# The Coulson–Rushbrooke pairing theorem and the mirror relation of ions

In the Hückel model of an alternant hydrocarbon the π levels occur in pairs placed symmetrically about the Coulomb integral. As a consequence the neutral molecule has one π electron on each carbon. Its radical cation and radical anion, when formed through paired orbitals, have opposite atomic charges, equal orders of all bonds and equal spin densities.

## Premises and definitions

**P1. Basis.** Each of $N$ carbon centres carries one real p orbital $\chi_r$. These orbitals are orthonormal.

**P2. Hamiltonian.** All centres have the same Coulomb integral $\alpha$, and

$$H=\alpha\,\mathbf 1+\beta A,\qquad \beta<0 .$$

The matrix $A$ is real and symmetric. Its element $A_{rs}$ is a positive weight $k_{rs}$ if $r$ and $s$ are bonded and is zero otherwise; in particular $A_{rr}=0$. The molecular orbitals $\psi_j=\sum_r c_{rj}\chi_r$ have real, orthonormal coefficient columns $\mathbf c_j$, with

$$A\mathbf c_j=x_j\mathbf c_j,\qquad \varepsilon_j=\alpha+x_j\beta . \tag{1}$$

An orbital is bonding for $x_j>0$, nonbonding for $x_j=0$ and antibonding for $x_j<0$.

**P3. Alternant skeleton.** The centres fall into two sets, starred and unstarred, such that every bond joins centres of different sets. Put $\gamma_r=+1$ on starred and $\gamma_r=-1$ on unstarred centres, and let $\Gamma$ be the diagonal matrix of these signs.

**P4. States.** A state is a single determinant of the orbitals (1), with occupations $\nu_{j\sigma}=0$ or $1$ for spin $\sigma=\uparrow,\downarrow$. Its energy is the sum of the occupied orbital energies. The same $H$ serves for the neutral molecule and its ions.

The density matrix for spin $\sigma$, the charge and bond-order matrix $P$ and the spin matrix $M$ are defined by

$$D^\sigma=\sum_j\nu_{j\sigma}\,\mathbf c_j\mathbf c_j^{\mathsf T},\qquad P=D^\uparrow+D^\downarrow,\qquad M=D^\uparrow-D^\downarrow . \tag{2}$$

The π population of centre $r$ is $q_r=P_{rr}$, and its net charge is $1-q_r$ elementary charges. The bond order of any two distinct centres, bonded or not, is $p_{rs}=P_{rs}$. The spin density is $\rho_r=M_{rr}$.

The *neutral configuration* has two electrons in each bonding orbital, one in each nonbonding orbital and none in the antibonding orbitals. Superscripts $0$, $+$ and $-$ label the neutral molecule, the cation and the anion.

## Statements

**Theorem 1 (pairing).** The orbitals can be chosen so that each orbital $j$ has a partner $\bar j$ with

$$x_{\bar j}=-x_j,\qquad c_{r\bar j}=\gamma_r c_{rj}, \tag{3}$$

the second equation holding up to an overall sign. The levels $\alpha+x\beta$ and $\alpha-x\beta$ have the same degeneracy, and each nonbonding orbital is its own partner.

**Theorem 2 (neutral molecule).** In the neutral configuration

$$q_r^0=1,\qquad p_{rs}^0=0\quad\text{for distinct } r,s \text{ in the same set}. \tag{4}$$

**Theorem 3 (mirror relation of ions).** Let there be no nonbonding orbital, so that the neutral configuration is a closed shell. Let $h$ be a bonding orbital, and write $c_r=c_{rh}$. Form the cation by removing a spin-down electron from $h$, and the anion by adding a spin-up electron to $\bar h$, so that both have spin projection $+1/2$. Then

$$q_r^\pm=1\mp c_r^2,\qquad \rho_r^+=\rho_r^-=c_r^2, \tag{5}$$

$$p_{rs}^+=p_{rs}^-=p_{rs}^0-c_rc_s\quad\text{for } r,s \text{ in different sets}, \tag{6}$$

$$p_{rs}^\pm=\mp c_rc_s\quad\text{for distinct } r,s \text{ in the same set}, \tag{7}$$

$$E^\pm-E^0=\mp\alpha-x_h\beta . \tag{8}$$

By P3, equation (6) covers every bond of the skeleton.

## Proof

### Step 1. Reversing the signs on one set reverses $A$

The elements of $\Gamma A\Gamma$ are $\gamma_r\gamma_sA_{rs}$. If $r$ and $s$ lie in different sets, $\gamma_r\gamma_s=-1$. If they lie in the same set, $A_{rs}=0$, by P3 for $r\ne s$ and by P2 for $r=s$. In both cases the element equals $-A_{rs}$. Since $\Gamma^2=\mathbf 1$,

$$\Gamma A\Gamma=-A,\qquad A\Gamma=-\Gamma A . \tag{9}$$

### Step 2. The orbitals pair

If $A\mathbf c=x\mathbf c$, equation (9) gives

$$A(\Gamma\mathbf c)=-\Gamma A\mathbf c=-x\,(\Gamma\mathbf c).$$

The matrix $\Gamma$ is orthogonal and is its own inverse. It therefore maps the eigenspace of $x$ one-to-one onto that of $-x$ and preserves scalar products, so the two spaces have the same dimension.

Choose any orthonormal basis in each bonding level, and take its image under $\Gamma$ as the basis of the corresponding antibonding level. The nonbonding space is mapped onto itself. Within it $\Gamma$ is symmetric and has square $\mathbf 1$, so by the spectral theorem this space has an orthonormal basis with $\Gamma\mathbf c_j=\pm\mathbf c_j$. For these orbitals set $\bar j=j$. This proves Theorem 1.

Define the projectors $\Pi_j=\mathbf c_j\mathbf c_j^{\mathsf T}$, in which an overall sign of $\mathbf c_j$ cancels. Pairing and the completeness of the $N$ orthonormal columns give

$$\Pi_{\bar j}=\Gamma\,\Pi_j\,\Gamma,\qquad \sum_j\Pi_j=\mathbf 1 . \tag{10}$$

### Step 3. Every configuration has a mirror configuration

For any occupations $\nu_{j\sigma}$ define the mirror configuration, marked by a prime, by

$$\nu'_{j\sigma}=1-\nu_{\bar j,-\sigma}, \tag{11}$$

where $-\sigma$ is the opposite spin. A spin orbital is thus filled in the mirror configuration when its partner of opposite spin is empty in the original. There are $2N$ spin orbitals, so a configuration of $N_e$ electrons has a mirror with $2N-N_e$ electrons and the opposite total charge.

Insert (11) into (2). Since $j\mapsto\bar j$ permutes the orbitals and is its own inverse, the summation index can be changed from $j$ to $\bar j$. With (10),

$$D'^{\,\sigma}=\sum_j\Pi_j-\sum_j\nu_{j,-\sigma}\,\Pi_{\bar j}=\mathbf 1-\Gamma D^{-\sigma}\Gamma .$$

The sum and the difference of the equations for the two spins are

$$P'=2\cdot\mathbf 1-\Gamma P\Gamma,\qquad M'=\Gamma M\Gamma . \tag{12}$$

In $M'$ the minus sign from exchanging filled and empty orbitals has cancelled the minus sign from reversing the spin. Taking elements, with $\gamma_r^2=1$, gives

$$q'_r=2-q_r,\qquad p'_{rs}=-\gamma_r\gamma_s\,p_{rs},\qquad \rho'_r=\rho_r . \tag{13}$$

Mirror configurations therefore have opposite net charges and equal spin densities. Their bond orders are equal between the sets and opposite within a set.

### Step 4. The neutral configuration is its own mirror

Let there be $N_b$ bonding and $N_0$ nonbonding orbitals. By Theorem 1 there are $N_b$ antibonding orbitals, so $N=2N_b+N_0$. This is also the number of electrons in the neutral configuration, which confirms that its total charge is zero.

Apply (11) to each kind of orbital. A bonding orbital has an empty partner and so remains doubly occupied. An antibonding orbital has a full partner and so remains empty. A nonbonding orbital is its own partner and holds one electron, so $1-\nu_{j,-\sigma}=\nu_{j\sigma}$.

Hence $P'=P=P^0$. The first equation of (13) becomes $q_r^0=2-q_r^0$, so $q_r^0=1$. Within a set the second becomes $p_{rs}^0=-p_{rs}^0$, so $p_{rs}^0=0$. This proves Theorem 2.

### Step 5. The two ions mirror each other

The cation differs from the closed shell by $\nu_{h\downarrow}=0$. By (11) its mirror differs from the closed shell by $\nu_{\bar h\uparrow}=1$, which is the anion. The ions therefore obey (13).

Their separate values follow from (2) and (10), because the closed shell has $M^0=0$:

$$P^+=P^0-\Pi_h,\qquad P^-=P^0+\Gamma\Pi_h\Gamma,$$

$$M^+=\Pi_h,\qquad M^-=\Gamma\Pi_h\Gamma .$$

The elements of $\Pi_h$ are $c_rc_s$, and those of $\Gamma\Pi_h\Gamma$ are $\gamma_r\gamma_sc_rc_s$. On the diagonal both equal $c_r^2$, which with $q_r^0=1$ gives (5). Between the sets $\gamma_r\gamma_s=-1$, so both ions have the bond order $p_{rs}^0-c_rc_s$, which is (6). Within a set $\gamma_r\gamma_s=+1$ and $p_{rs}^0=0$, which gives (7).

By P4 the cation has lost the energy $\alpha+x_h\beta$ and the anion has gained $\alpha-x_h\beta$. This is (8) and completes the proof of Theorem 3.

## Consequences and range of validity

Since $\varepsilon_j=\mathbf c_j^{\mathsf T}H\mathbf c_j$, the energy of a configuration of $N_e$ electrons is

$$E=\operatorname{tr}(PH)=N_e\alpha+2\beta\sum_{\text{bonds}}k_{rs}\,p_{rs}, \tag{14}$$

with each bond counted once. By (6) the two ions have the same bonding term. They differ by two electrons, so $E^--E^+=2\alpha$, in agreement with (8).

If $h$ is the highest bonding orbital, $\bar h$ is the lowest antibonding one, and each ion has the lowest energy for its electron count. If the level of $h$ is degenerate, Step 2 allows $\mathbf c_h$ to be any normalised vector in it, provided that the anion is formed with $\Gamma\mathbf c_h$.

The proof used P1 to P4 and no particular values of the weights $k_{rs}$. The theorems therefore hold for unequal bonds and for skeletons without spatial symmetry.

## Illustration: the radical ions of butadiene

Model butadiene as a chain of four centres numbered 1 to 4, with 1 and 3 starred and an assumed weight $k_{rs}$ = 1 for all three bonds. Equation (1) becomes

$$c_{r-1,j}+c_{r+1,j}=x_jc_{rj},\qquad c_{0j}=c_{5j}=0 .$$

The form $\sin r\theta$ vanishes at $r=0$ and satisfies the recurrence with $x=2\cos\theta$, by the addition theorem for the sine. It vanishes at $r=5$ when $\theta=j\pi/5$. The fifth roots of unity sum to zero, so $\sum_{r=1}^4\cos(2\pi rj/5)=-1$ and $\sum_{r=1}^4\sin^2(rj\pi/5)=5/2$ for $j=1,\dots,4$. The normalised solutions are

$$x_j=2\cos\frac{j\pi}{5},\qquad c_{rj}=\sqrt{\frac25}\,\sin\frac{rj\pi}{5}.$$

The coefficients take two magnitudes, $a=\sqrt{2/5}\,\sin(\pi/5)$ = 0.372 and $b=\sqrt{2/5}\,\sin(2\pi/5)$ = 0.602.

| $j$ | $x_j$ | Coefficients on centres 1 to 4 |
|---|---|---|
| 1 | 1.618 | $(a,\ b,\ b,\ a)$ |
| 2 | 0.618 | $(b,\ a,\ -a,\ -b)$ |
| 3 | -0.618 | $(b,\ -a,\ -a,\ b)$ |
| 4 | -1.618 | $(a,\ -b,\ b,\ -a)$ |

Reversing the signs on centres 2 and 4 turns orbital 1 into orbital 4 and orbital 2 into orbital 3, as (3) requires. Take $h=2$ and $\bar h=3$. The orbital occupations are then $(2,1,0,0)$ in the cation, $(2,2,0,0)$ in the neutral molecule and $(2,2,1,0)$ in the anion.

Equation (2) gives $p_{12}^0=4ab$ and $p_{23}^0=2(b^2-a^2)$. Theorem 3 then yields

$$q_1^\pm=1\mp b^2,\qquad q_2^\pm=1\mp a^2,\qquad \rho_1^\pm=b^2,\qquad \rho_2^\pm=a^2,$$

$$p_{12}^\pm=3ab,\qquad p_{23}^\pm=2b^2-a^2,\qquad p_{13}^\pm=\pm ab .$$

Summing (2) over the occupied orbitals of each species separately gives the following values for the model, which agree with these expressions.

| Quantity | Cation | Neutral | Anion |
|---|---|---|---|
| $q_1=q_4$ | 0.638 | 1 | 1.362 |
| $q_2=q_3$ | 0.862 | 1 | 1.138 |
| $p_{12}=p_{34}$ | 0.671 | 0.894 | 0.671 |
| $p_{23}$ | 0.585 | 0.447 | 0.585 |
| $p_{13}=p_{24}$ | 0.224 | 0 | -0.224 |
| $\rho_1=\rho_4$ | 0.362 | 0 | 0.362 |
| $\rho_2=\rho_3$ | 0.138 | 0 | 0.138 |
| $(E-N_e\alpha)/\beta$ | 3.854 | 4.472 | 3.854 |

Removing an electron and adding one both lower the order of each terminal bond by $ab$ = 0.224 and raise that of the central bond by $a^2$ = 0.138. Both reduce the magnitude of the bonding energy by 0.618 $|\beta|$. In either ion the two terminal carbons together carry the fraction $2b^2$ = 0.724 of the unpaired spin and the same fraction of the net charge, which is positive in the cation and negative in the anion.

How do the bond orders of the ions compare with those of the neutral molecule when the bonds are unequal? The plot shows the terminal and central bond orders against the central weight $k_{23}$, with $k_{12}=k_{34}$ held at 1; by (6), one curve for each bond serves for both the cation and the anion. At every weight shown, removing or adding an electron lowers $p_{12}$ and raises $p_{23}$, and both changes shrink as $k_{23}$ grows.

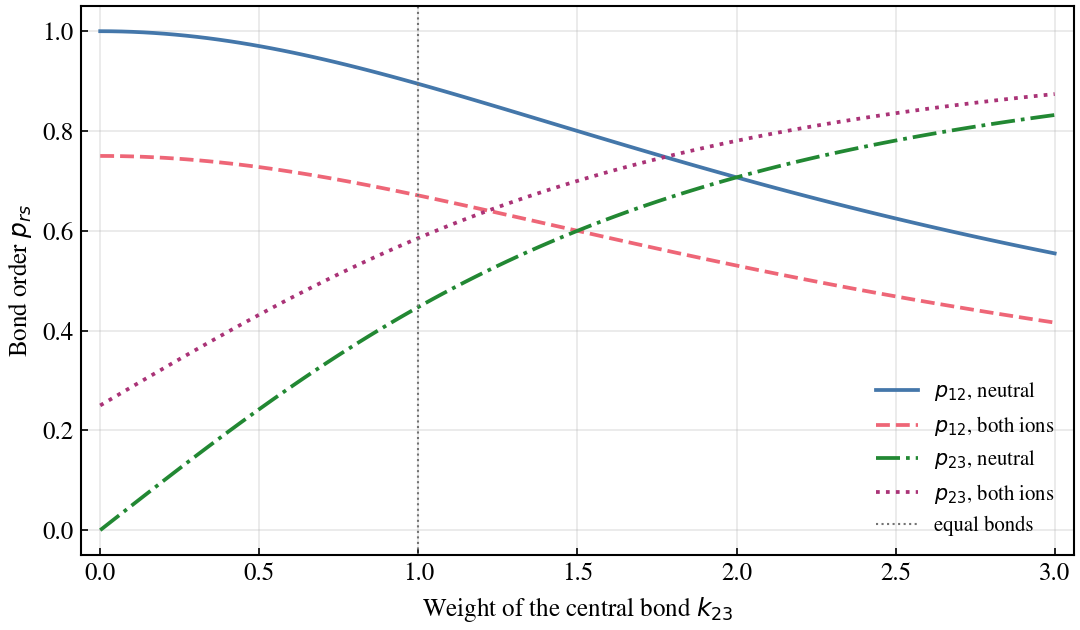

